# Selectivity of a hyperbolic-secant pulse: limits and scaling

## Model and dimensions

A spin 1/2 is driven by a circularly polarized field. In the frame rotating with the drive,

$$H=\frac{\hbar}{2}\left[\Delta\,\sigma_z+\Omega_0\,\mathrm{sech}(t/T)\,\sigma_x\right].$$

The constant detuning $\Delta$ (spin minus drive) and the peak Rabi frequency $\Omega_0>0$ are angular frequencies. Evolution is unitary, starts from spin up at $t=-\infty$ and ends at $t=+\infty$.

$\hbar$ cancels from the Schrödinger equation. Three parameters and one dimension, time, leave two groups:

$$w=\Omega_0T,\qquad d=\Delta T.$$

The pulse area is $\pi w$, so a $\pi$ pulse has $w=1$.

## Solution

Write the up and down amplitudes as $a\,e^{-i\Delta t/2}$ and $b\,e^{i\Delta t/2}$. With $\tau=t/T$,

$$i\frac{da}{d\tau}=\frac w2\,\mathrm{sech}\,\tau\;e^{id\tau}b,\qquad i\frac{db}{d\tau}=\frac w2\,\mathrm{sech}\,\tau\;e^{-id\tau}a.$$

Eliminate $b$ and set $z=(1+\tanh\tau)/2$, $\gamma=(1-id)/2$:

$$z(1-z)\,a_{zz}+(\gamma-z)\,a_z+\frac{w^2}{4}\,a=0.$$

The initial condition selects $a={}_2F_1(w/2,-w/2;\gamma;z)$. Since $\mathrm{Re}\,\gamma>0$, Gauss's theorem gives at $z=1$

$$a_\infty=\frac{\Gamma(\gamma)^2}{\Gamma(\gamma-w/2)\,\Gamma(\gamma+w/2)}.$$

With $\gamma^*=1-\gamma$, the reflection formula yields $|a_\infty|^2=1-\sin^2(\pi w/2)/\sin^2\pi\gamma$. As $\sin\pi\gamma=\cosh(\pi d/2)$, the flip probability is the Rosen–Zener result

$$\boxed{P=\sin^2\frac{\pi\Omega_0T}{2}\;\mathrm{sech}^2\frac{\pi\Delta T}{2}}$$

## Drive strength

**Small $w$.** Expanding the sine,

$$P=\left(\frac{\pi w}{2}\right)^2\left[1-\frac{\pi^2w^2}{12}+O(w^4)\right]\mathrm{sech}^2\frac{\pi d}{2}.$$

The leading term is first-order perturbation theory, because $\int_{-\infty}^{\infty}\mathrm{sech}\,\tau\,e^{-id\tau}\,d\tau=\pi\,\mathrm{sech}(\pi d/2)$. On resonance it reaches 1 at $w=2/\pi$, the crossover to Rabi oscillation.

**Large $w$.** $P$ has period 2 in $w$. The line shape is independent of $w$: there is no power broadening.

## Detuning

Put $x=\pi|d|/2$. For a $\pi$ pulse,

$$P=1-x^2+\tfrac23x^4+\dots\quad(x\ll1),$$

$$P=4e^{-2x}\left(1-2e^{-2x}+\dots\right)\quad(x\gg1).$$

The crossover $P=1/2$ lies at $|d|=d_{1/2}=(2/\pi)\ln(1+\sqrt2)$, which is 0.561. The full width at half maximum, in ordinary frequency, is $d_{1/2}/(\pi T)$.

**Phase in the far wing.** The propagator for $(a,b)$ belongs to SU(2), with diagonal elements $a_\infty$ and $a_\infty^*$. An unflipped spin thus gains a relative phase $\varphi=-2\arg a_\infty$ beyond free precession. With $\psi$ the digamma function,

$$\ln a_\infty=-\frac{w^2}{4}\psi'(\gamma)-\frac{w^4}{192}\psi'''(\gamma)-\dots$$

Stirling's series gives $\psi'\simeq2i/d+2i/(3d^3)$ and $\psi'''\simeq-16i/d^3$. For $|d|\gg\max(1,w)$,

$$\varphi=\frac{w^2}{d}\left[1+\frac{2-w^2}{6d^2}+\dots\right].$$

The flip probability falls exponentially with detuning; the phase falls as $1/d$.

## Duration

At fixed $\Omega_0$ and $\Delta$, short pulses give

$$P=\left(\frac{\pi\Omega_0T}{2}\right)^2\left[1-\frac{\pi^2T^2}{12}\left(\Omega_0^2+3\Delta^2\right)+\dots\right].$$

Long pulses at $\Delta\ne0$ become adiabatic, with $P\le4e^{-\pi|\Delta|T}$.

At fixed area $w=1$, the limit $T\to0$ flips every line and requires $\Omega_0=1/T\to\infty$. Selectivity sets in at $T=d_{1/2}/|\Delta|$. A tolerance $P\le p$ requires

$$T\ge T_p=\frac{2}{\pi|\Delta|}\,\mathrm{arcosh}\,p^{-1/2}\simeq\frac{\ln(4/p)}{\pi|\Delta|}\quad(p\ll1).$$

**Truncation.** Keep the drive for $|\tau|\le L$, with $L\gg1$ and $we^{-L}\ll1$. In the removed tails $\mathrm{sech}\,\tau\simeq2e^{-|\tau|}$, so each carries a first-order flip amplitude of modulus

$$\left|w\int_L^\infty e^{-(1+id)\tau}\,d\tau\right|=\frac{we^{-L}}{\sqrt{1+d^2}}.$$

To first order in $e^{-L}$, removing both changes the final flip amplitude by at most

$$\eta=\frac{2we^{-L}}{\sqrt{1+d^2}}.$$

This edge bound is algebraic in $d$. For $w=1$ and $|d|\gg1$ it equals the untruncated amplitude $2e^{-\pi|d|/2}$ at

$$L_*=\frac{\pi|d|}{2}-\frac12\ln(1+d^2).$$

## Model of a ³¹P donor

Take electron and nuclear spins 1/2 with the secular Hamiltonian $H_0/\hbar=\omega_eS_z+AS_zI_z$, the spin operators being dimensionless. The drive acts on the electron. $I_z$ is conserved, so each line $\omega_e\pm A/2$ is a separate two-level problem. A $\pi$ pulse on the lower line, the target, leaves the upper line, the spectator, at $\Delta=A$.

Assume $A/2\pi$ = 100 MHz and $g$ = 2. Assume also a Gaussian frequency offset, constant during each pulse, with zero mean and rms value $\sigma/2\pi$ = 100 kHz. The numbers below belong to this model.

For $T$ = 20 ns:

- The peak Rabi frequency is $\Omega_0/2\pi$ = 7.96 MHz, from a rotating field $\hbar\Omega_0/(g\mu_B)$ = 0.284 mT.
- The full line width is 8.93 MHz.
- Truncation at $L$ = 5 gives $\eta^2$ = 1.14 × 10⁻⁶.
- The edge crossover is $L_*$ = 17.2, a total duration $2L_*T$ = 688 ns.

For $\sigma T\ll1$, averaging $1-P\simeq x^2$ gives a target error $(\pi\sigma T/2)^2$. The table lists it for untruncated pulses, with the spectator's $P$ and $\varphi$ at zero offset.

| $T$ (ns) | $AT$ | Spectator $P$ | $\varphi$ (rad) | Target error |
|---|---|---|---|---|
| 5 | 3.14 | 2.07 × 10⁻⁴ | 0.325 | 2.44 × 10⁻⁵ |
| 10 | 6.28 | 1.07 × 10⁻⁸ | 0.160 | 9.74 × 10⁻⁵ |
| 20 | 12.6 | 2.86 × 10⁻¹⁷ | 0.0797 | 3.90 × 10⁻⁴ |

A spectator tolerance $p$ = 0.0001 is met from $T_p$ = 5.37 ns upward.

## Optimum duration

For $\sigma T\ll1\ll AT$, the two population errors sum to

$$E\simeq\left(\frac{\sigma u}{2A}\right)^2+4e^{-u},\qquad u=\pi AT.$$

Setting $dE/du=0$ gives $ue^u=2\left(\frac{2A}{\sigma}\right)^2$. With $W$ the principal Lambert function,

$$u_{\rm opt}=W\!\left[2\left(\frac{2A}{\sigma}\right)^2\right],\qquad E_{\min}=\left(\frac{\sigma}{2A}\right)^2u_{\rm opt}(u_{\rm opt}+2).$$

Here $T_{\rm opt}=u_{\rm opt}/(\pi A)$ = 6.74 ns and $E_{\min}$ = 5.09 × 10⁻⁵. The 20 ns pulse lies on the long side of this optimum, where the target's frequency offset dominates $E$ and the error grows as $T^2$.

The plot below shows $E$, the spectator's $P$ plus the target error, against $T$ for untruncated $\pi$ pulses at $A/2\pi$ = 100 MHz and $\sigma/2\pi$ = 100 kHz, together with the target error alone. The minimum at $T_{\rm opt}$ is strongly asymmetric: for shorter pulses the spectator's flip probability makes $E$ rise exponentially, while for longer ones $E$ merges with the $T^2$ line of the target. A pulse that is somewhat too long therefore costs much less than one that is too short.

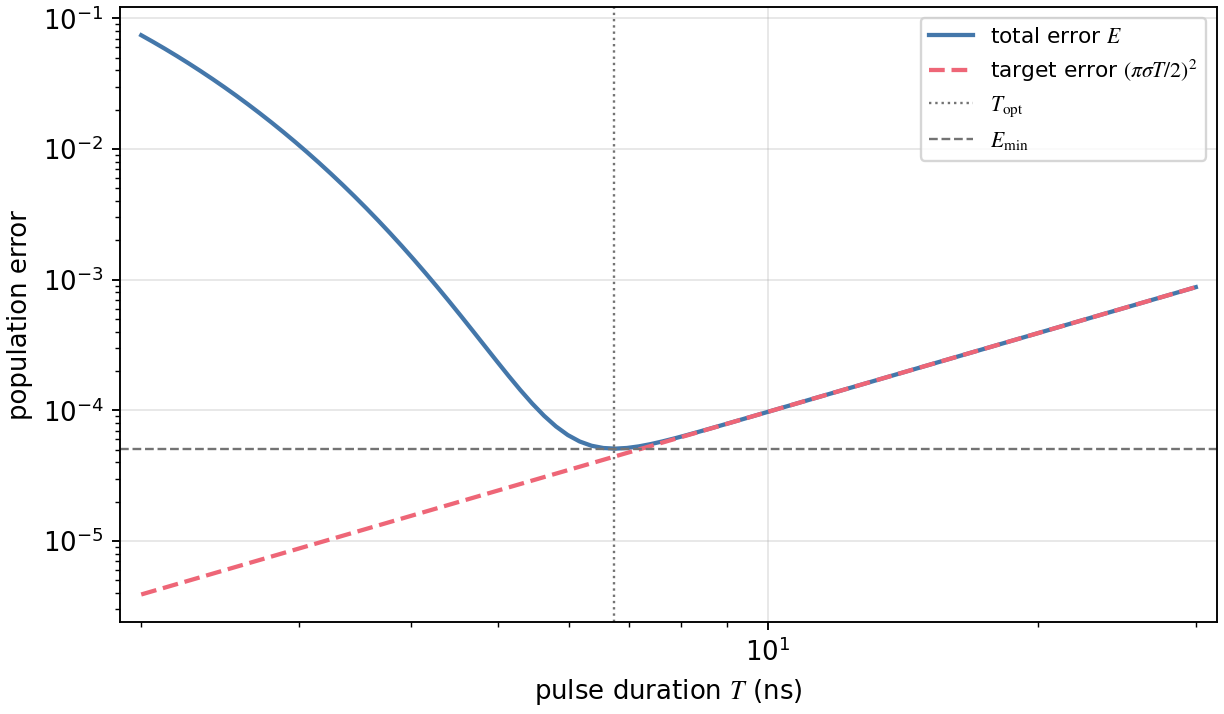

